# What Gutzwiller projection does to a Fermi sea

We want a trial state for a chain of spins ½ with antiferromagnetic coupling between neighbours. The recipe starts with electrons that ignore each other: on a ring of $N$ sites, fill the lowest half of the momentum states for each spin direction. Then project: delete every configuration that has an empty or doubly occupied site, and normalize what remains. There are two settings to try, projection off or on, and the ring size $N$.

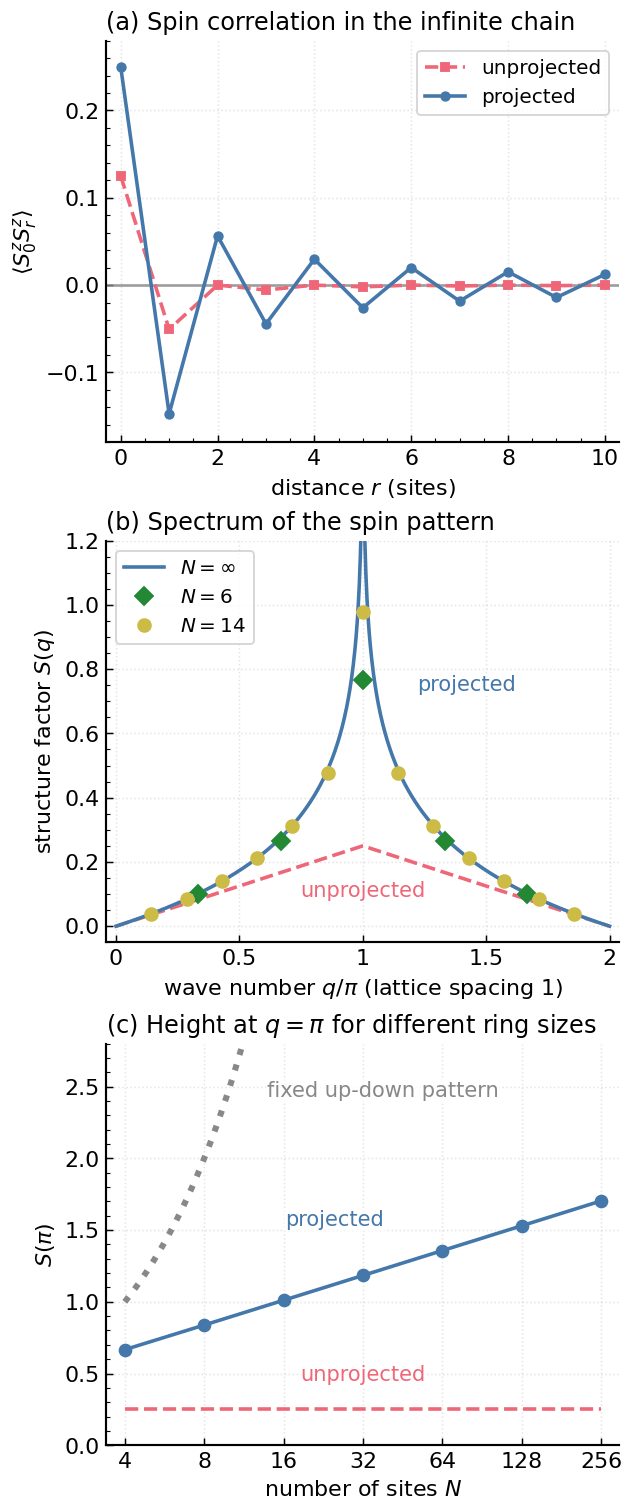

Start in the top panel, at distance zero. Switching the projection on doubles the value, because now every site carries a spin. Next, look at the even distances from 2 onwards. The red squares sit on the zero line; the blue points do not. No overall factor can turn zero into something finite, so the deletion has built new correlations between distant sites.

The middle panel sorts this pattern by wave number. Away from the centre, the green and yellow symbols nearly follow the infinite-chain curve. There, a larger ring mainly gives you more points on the same curve. At $q=\pi$, the wave number of up-down alternation, it changes the height itself.

How fast does that height grow? In the bottom panel, read the blue line at both ends and divide the rise by the six doublings of $N$ between them. You should get about 0.17. The tail of the correlation explains it: its size falls as $1/(8r)$, with alternating sign. At $q=\pi$ all those terms add up, from both directions around the ring, and the sum grows as $\tfrac14\ln N$. Each doubling therefore adds $\tfrac14\ln 2\approx0.17$.

So raising the peak by one unit takes a ring about $e^4\approx55$ times as large. The grey fixed pattern, with height $N/4$, needs just four more sites. That is how the ring size serves as a test: the projected state has strong alternation, but no permanent up-down order.